# Forward-scattering sum rule and the s-p approximation

The Landau parameters of a Fermi liquid fix the quasiparticle scattering amplitude at zero momentum transfer, whereas a collision rate needs it at all angles. Below, antisymmetry is shown to impose a sum rule on these parameters. The s-p ansatz then extends the amplitude to all angles and gives the collision averages in closed form.

## Premises and conventions

1. The system is a normal, unpolarised Fermi liquid of spin-1/2 particles in three dimensions, with a spherical Fermi surface, Fermi momentum $p_F$ and effective mass $m^*$. Collisions conserve momentum. The interaction is invariant under spatial rotations, reflections and, separately, spin rotations.
2. Quasiparticle energies $\xi$ are measured from the chemical potential. We work to leading order in $|\xi|/E_F$ and $k_BT/E_F$, where $E_F=p_F^2/2m^*$, so the amplitude is evaluated with all momenta on the Fermi surface. The density of states per volume, counting both spins, is $N(0)=m^*p_F/\pi^2\hbar^3$.
3. The Landau interaction is $N(0)f=F^s+F^a\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$, with Pauli matrices $\boldsymbol\sigma,\boldsymbol\sigma'$ and $F^{s,a}=\sum_l F_l^{s,a}P_l(\cos\theta)$. Here $\theta$ is the angle between the two momenta and $P_l$ is a Legendre polynomial. The Pomeranchuk stability conditions $1+F_l^{s,a}/(2l+1)>0$ hold.
4. The antisymmetrised amplitude $\mathcal T$ for the collision $1+2\to3+4$ is the matrix element times the volume, taken at zero energy transfer. It is real and continuous in the four momenta. The Legendre series of its forward value converges to that value, including at $\theta=0$.

## Collision geometry

Let $\mathbf P=\mathbf p_1+\mathbf p_2=\mathbf p_3+\mathbf p_4$, so that $P=2p_F\cos(\theta/2)$. The relative momenta are $\mathbf k=(\mathbf p_1-\mathbf p_2)/2$ and $\mathbf k'=(\mathbf p_3-\mathbf p_4)/2$. Since $\mathbf P\cdot\mathbf k=(p_1^2-p_2^2)/2=0$, and likewise for $\mathbf k'$, both lie in the plane perpendicular to $\mathbf P$. Both have length $p_F\sin(\theta/2)$.

Let $\phi$, with $0\le\phi<2\pi$, be the angle from $\mathbf k$ to $\mathbf k'$ about $\mathbf P$, and write $u=1-\cos\theta$. From $\mathbf p_1=\mathbf P/2+\mathbf k$ and $\mathbf p_{3,4}=\mathbf P/2\pm\mathbf k'$, the unit vectors satisfy

$$\hat{\mathbf p}_1\cdot\hat{\mathbf p}_3=1-\frac u2(1-\cos\phi),\qquad \hat{\mathbf p}_1\cdot\hat{\mathbf p}_4=1-\frac u2(1+\cos\phi).\tag{1}$$

Forward scattering, $\mathbf p_3=\mathbf p_1$, is $\phi=0$. Interchanging $\mathbf p_3$ and $\mathbf p_4$ reverses $\mathbf k'$ and sends $\phi\to\phi+\pi$.

## Spin channels and antisymmetry

Spin-rotation invariance leaves one amplitude for the singlet, where $\boldsymbol\sigma\cdot\boldsymbol\sigma'=-3$, and one for the triplet, where $\boldsymbol\sigma\cdot\boldsymbol\sigma'=1$:

$$\mathcal T=T_s(\theta,\phi)\,\frac{1-\boldsymbol\sigma\cdot\boldsymbol\sigma'}{4}+T_t(\theta,\phi)\,\frac{3+\boldsymbol\sigma\cdot\boldsymbol\sigma'}{4}.$$

The state $\uparrow\uparrow$ is a triplet, and $\uparrow\downarrow$ has equal singlet and triplet weights. The amplitudes for $\uparrow\uparrow\to\uparrow\uparrow$ and $\uparrow\downarrow\to\uparrow\downarrow$ are therefore

$$a_{\uparrow\uparrow}=T_t,\qquad a_{\uparrow\downarrow}=\tfrac12(T_s+T_t).\tag{2}$$

Interchanging the outgoing fermions, in both momentum and spin, reverses the sign of $\mathcal T$. The spin interchange gives $-1$ for the singlet and $+1$ for the triplet, so

$$T_s(\theta,\phi+\pi)=T_s(\theta,\phi),\qquad T_t(\theta,\phi+\pi)=-T_t(\theta,\phi).\tag{3}$$

Reflection in the plane of $\mathbf p_1$ and $\mathbf p_2$ makes both amplitudes even in $\phi$.

## The forward amplitude

Write $N(0)\mathcal T(\theta,0)=A^s+A^a\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$, with $A^{s,a}=\sum_lA_l^{s,a}P_l(\cos\theta)$. In Landau's theory this amplitude is the static, long-wavelength energy shift that one quasiparticle produces in another. It consists of the direct term $f$ and the shift due to the induced distortion of the Fermi surface.

A static shift $\delta\varepsilon$ changes the occupation by $-\delta(\xi)\,\delta\varepsilon$, and this change acts back through $f$. The spin sum separates the channels $s$ and $a$, and in each of them

$$A(\hat{\mathbf p}\cdot\hat{\mathbf p}')=F(\hat{\mathbf p}\cdot\hat{\mathbf p}')-\int\frac{d\Omega''}{4\pi}\,F(\hat{\mathbf p}\cdot\hat{\mathbf p}'')\,A(\hat{\mathbf p}''\cdot\hat{\mathbf p}').$$

The addition theorem for spherical harmonics reduces this to $A_l=F_l-F_lA_l/(2l+1)$, whence

$$A_l=\frac{F_l}{1+F_l/(2l+1)},\qquad F_l=\frac{A_l}{1-A_l/(2l+1)}.\tag{4}$$

The product of the two denominators is 1, so stability is equivalent to $A_l<2l+1$.

For electrons in a rigid neutralising background, the direct Coulomb interaction at momentum transfer $q$ adds $N(0)e^2\hbar^2/\varepsilon_0q^2$ to $F_0^s$. This term diverges as $q\to0$, and (4) gives $A_0^s=1$.

Inserting the singlet and triplet values of $\boldsymbol\sigma\cdot\boldsymbol\sigma'$ yields

$$N(0)T_s(\theta,0)=\sum_l(A_l^s-3A_l^a)P_l(\cos\theta),\qquad N(0)T_t(\theta,0)=\sum_l(A_l^s+A_l^a)P_l(\cos\theta).\tag{5}$$

## The sum rule

As $\theta\to0$, both $\mathbf k$ and $\mathbf k'$ shrink to zero and all four momenta coincide, whatever the value of $\phi$. By continuity, $T_t(\theta,0)$ and $T_t(\theta,\pi)$ tend to the same limit. By (3) they are opposite, so that limit is zero. With $P_l(1)=1$, equation (5) gives the **forward-scattering sum rule**

$$\boxed{\sum_{l=0}^\infty\left(A_l^s+A_l^a\right)=0.}\tag{6}$$

It rests on premises 1 to 4. For the charged liquid it holds with $A_0^s=1$.

## The s-p ansatz

Because the amplitudes are even in $\phi$, their Fourier series consist of terms $\cos m\phi$. By (3), $m$ is even for the singlet and odd for the triplet.

**Premise 5 (s-p ansatz).** Each channel is represented by its lowest allowed harmonic: $m=0$ for the singlet and $m=1$ for the triplet.

Each channel then contains one unknown function of $\theta$, which (5) fixes at $\phi=0$. With the abbreviations $s=N(0)T_s$ and $t=N(0)T_t$,

$$\boxed{s=\sum_l(A_l^s-3A_l^a)P_l(\cos\theta),\qquad t=\cos\phi\,\sum_l(A_l^s+A_l^a)P_l(\cos\theta).}\tag{7}$$

These forms satisfy (3), and the sum rule makes $t$ vanish at $\theta=0$ for every $\phi$.

## Truncation at l = 1

**Premise 6.** The parameters $A_l^{s,a}$ vanish for $l\ge2$.

The sum rule now determines the fourth parameter from the other three:

$$A_1^a=-\left(A_0^s+A_0^a+A_1^s\right).\tag{8}$$

Substituting (8) and $\cos\theta=1-u$ into (7) gives

$$s=S-Cu,\qquad t=Bu\cos\phi,\tag{9}$$

where

$$B=A_0^s+A_0^a,\qquad S=4\left(A_0^s+A_1^s\right),\qquad C=A_1^s-3A_1^a=3B+4A_1^s.$$

Since $\mathbf k\cdot\mathbf k'=\tfrac12p_F^2u\cos\phi$, the triplet amplitude is the p-wave form $t=2B\,\mathbf k\cdot\mathbf k'/p_F^2$.

Stability restricts the exchange enhancement that premise 6 can accommodate. By Landau's formula, the spin susceptibility exceeds the Pauli value for mass $m^*$ by the factor $\eta=1/(1+F_0^a)=1-A_0^a$. Equation (8) then reads $A_1^a=\eta-1-A_0^s-A_1^s$. For the charged liquid, the conditions $A_1^a<3$ and $A_1^s<3$ require

$$\eta<5+A_1^s<8.\tag{10}$$

## The collision rate

We take the collision term of the kinetic equation from Fermi's golden rule. Disturb the occupation of one spin-up state of energy $\xi$, and keep all other states at the Fermi distribution $n_i=n(\xi_i)$. The disturbance decays at the rate

$$\frac1\tau=\frac{2\pi}{\hbar}\int\frac{d^3p_2\,d^3p_3}{(2\pi\hbar)^6}\left(a_{\uparrow\downarrow}^2+\tfrac12a_{\uparrow\uparrow}^2\right)\delta(\xi+\xi_2-\xi_3-\xi_4)\left[n_2(1-n_3)(1-n_4)+(1-n_2)n_3n_4\right].$$

For antiparallel spins, label 3 denotes the outgoing spin-up particle. For parallel spins, the integral covers each final state twice, hence the factor $\tfrac12$. By (2), the dimensionless collision weight is

$$w=N(0)^2\left(a_{\uparrow\downarrow}^2+\tfrac12a_{\uparrow\uparrow}^2\right)=\tfrac14\left(s^2+3t^2\right)+\tfrac12st.\tag{11}$$

**Momentum measure.** First, $d^3p_2=2\pi m^*p_F\sin\theta\,d\theta\,d\xi_2$. Next, let $\alpha$ be the angle between $\mathbf p_3$ and $\mathbf P$. The relation $p_4^2=P^2+p_3^2-2Pp_3\cos\alpha$ lets us replace $\cos\alpha$ by $p_4$:

$$d^3p_3=\frac{p_3p_4}{P}\,dp_3\,dp_4\,d\phi=\frac{m^{*2}\,d\xi_3\,d\xi_4\,d\phi}{2p_F\cos(\theta/2)}.$$

The two measures together give $4\pi^2m^{*3}\,d\xi_2\,d\xi_3\,d\xi_4$ times the angular operation

$$\langle g\rangle=\frac1{4\pi}\int_0^\pi\frac{\sin\theta\,d\theta}{\cos(\theta/2)}\int_0^{2\pi}d\phi\;g(\theta,\phi).\tag{12}$$

**Energy integral.** Put $y=\xi-\xi_3$, so that $\xi_4=\xi_2+y$, and let $b(y)=1/(e^{y/k_BT}-1)$. The integrals over $\xi_2$ of $n_2(1-n_4)$ and $(1-n_2)n_4$ are $y[1+b(y)]$ and $y\,b(y)$. Using $1-n_3=n(y-\xi)$ and folding negative $y$ onto positive $y$ leaves

$$K(\xi)=\int_{-\infty}^{\infty}y\,[b(y)+n(y-\xi)]\,dy=\int_0^\infty y\,[2b(y)+n(y-\xi)+n(y+\xi)]\,dy.$$

At $\xi=0$ the Bose and Fermi integrals give $(\pi^2/3+\pi^2/6)(k_BT)^2$. The function $K$ is even, and integration by parts gives $K''=n(-\xi)+n(\xi)=1$. Hence $K=\tfrac12[\xi^2+(\pi k_BT)^2]$.

Collecting the factors,

$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{4\pi^2m^{*3}}{(2\pi\hbar)^6}\,\frac{\langle w\rangle}{N(0)^2}\,K=\frac{\pi\langle w\rangle}{32}\,\frac{\xi^2+(\pi k_BT)^2}{\hbar E_F}.\tag{13}$$

## Angular averages in closed form

Substitute $x=\cos(\theta/2)$ in (12). Then $\sin\theta\,d\theta/\cos(\theta/2)=-4\,dx$ and $u=2(1-x^2)$, so

$$M_j\equiv\langle u^j\rangle=2^{j+1}\int_0^1(1-x^2)^j\,dx,\qquad M_j=\frac{4j}{2j+1}M_{j-1}.$$

The recurrence follows from integration by parts. Starting from $M_0=2$, it gives $M_1=8/3$, $M_2=64/15$, $M_3=256/35$ and $M_4=2^{12}/315$.

Over $\phi$, odd powers of $\cos\phi$ average to zero and $\cos^{2m}\phi$ averages to $\binom{2m}{m}/4^m$. By (9), $w$ is a polynomial in $u$ and $\cos\phi$, so its average with any polynomial weight in these variables is a finite sum of the $M_j$. The term $st/2$ in (11) drops out for weights unchanged by $\phi\to\phi+\pi$. In particular,

$$\langle wu^j\rangle=\tfrac14\left[S^2M_j-2SC\,M_{j+1}+\left(C^2+\tfrac32B^2\right)M_{j+2}\right].$$

The cases $j=0$ and $j=1$ are

$$\langle w\rangle=\frac12S^2-\frac43SC+\frac{16}{15}C^2+\frac85B^2,\tag{14}$$

$$\langle wu\rangle=\frac23S^2-\frac{32}{15}SC+\frac{64}{35}C^2+\frac{96}{35}B^2.\tag{15}$$

Equation (14) fixes the rate (13). Denote the mean over collisions by $\overline g=\langle wg\rangle/\langle w\rangle$. Equation (15) then gives the mean cosine between the incoming momenta, $\overline{\cos\theta}=1-\langle wu\rangle/\langle w\rangle$.

To measure how a collision relaxes an anisotropy of order $L$, define the loss of the pair's Legendre moment about $\hat{\mathbf p}_1$:

$$\Delta_L=1+P_L(\cos\theta)-P_L(\hat{\mathbf p}_1\cdot\hat{\mathbf p}_3)-P_L(\hat{\mathbf p}_1\cdot\hat{\mathbf p}_4).$$

Equation (1) gives $\Delta_1=0$, which expresses momentum conservation. For the quadrupole moment, which describes the anisotropic momentum flux, it gives $\Delta_2=\tfrac34u^2\sin^2\phi$. The $\phi$ averages of $\sin^2\phi$ and $\sin^2\phi\cos^2\phi$ are $1/2$ and $1/8$, so

$$\langle wu^2\sin^2\phi\rangle=\frac8{15}S^2-\frac{64}{35}SC+\frac{512}{315}C^2+\frac{128}{105}B^2.\tag{16}$$

Thus $\overline{\Delta_2}$ is $3/4$ of the ratio of (16) to (14). Equations (14) to (16) rest on premises 1 to 6.

## Numerical illustration: an exchange-enhanced metal

Take a model exchange-enhanced paramagnetic metal, treated as a charged, Galilean-invariant liquid with $A_0^s=1$. Its assumed parameters are an electron density $n_e$ = 5 × 10²² cm⁻³, $F_0^a$ = −0.8 and $F_1^s$ = 6. All results below belong to this model.

Landau's mass relation gives $m^*/m_e=1+F_1^s/3$ = 3.0. With $p_F=\hbar(3\pi^2n_e)^{1/3}$, the Fermi energy is $E_F$ = 1.65 eV. The exchange enhancement is $\eta$ = 5.0, below the bound $5+A_1^s$ = 7.0 set by (10).

| Quantity | Equation | Value |
|---|---|---|
| $A_0^a$ | (4) | -4.0 |
| $A_1^s$ | (4) | 2.0 |
| $A_1^a$ | (8) | 1.0 |
| $F_1^a$ | (4) | 1.5 |
| $B$ | (9) | -3.0 |
| $S$ | (9) | 12.0 |
| $C$ | (9) | -1.0 |
| $\langle w\rangle$ | (14) | 103.5 |
| $\overline{\cos\theta}$ | (14), (15) | −0.432 |
| $\overline{\Delta_2}$ | (14), (16) | 0.807 |

The sum rule requires a positive $F_1^a$ here, because the negative $A_0^a$ outweighs $A_0^s+A_1^s$. The triplet term $8B^2/5$ supplies 14% of $\langle w\rangle$, so most of the rate comes from the singlet channel.

The plot below shows $\langle w\rangle$ from (14), with its singlet and triplet parts, as $\eta$ runs from 1 to the bound (10), with $A_0^s=1$ and $A_1^s$ = 2.0 held fixed and $A_1^a$ set by the sum rule. The triplet part vanishes at $\eta=2$, where $B=0$, and the total passes through a minimum close by before rising to 103.5 at the model's $\eta$ = 5.0. The singlet channel dominates over the whole range.

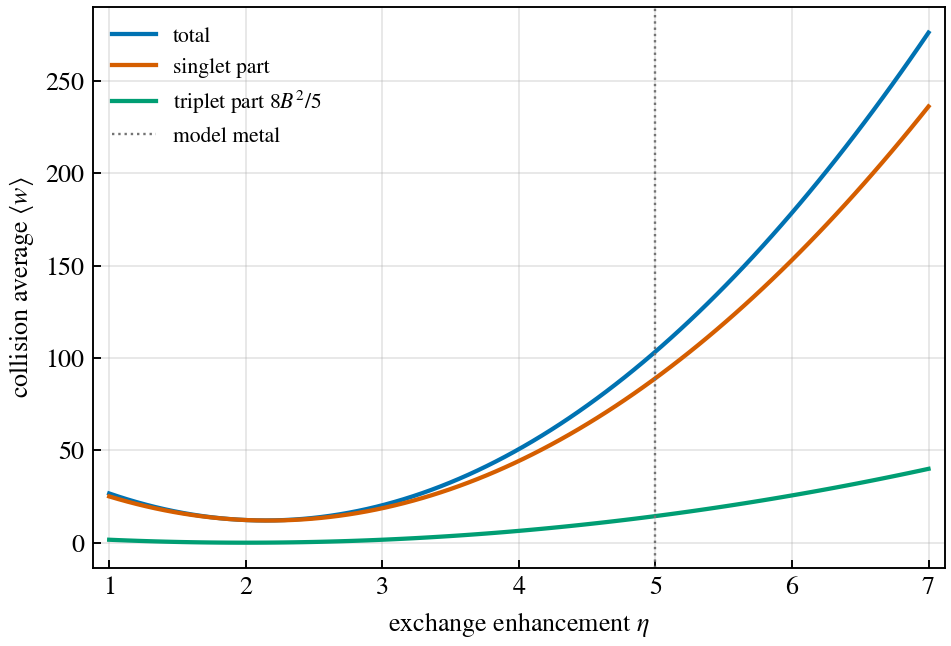

At $T$ = 10 K, the ratio $k_BT/E_F$ is 5.2 × 10⁻⁴, in keeping with premise 2. For a quasiparticle at $\xi=0$, equation (13) gives a width $\hbar/\tau$ = 0.0451 meV, less than a tenth of $k_BT$, and a lifetime $\tau$ = 14.6 ps.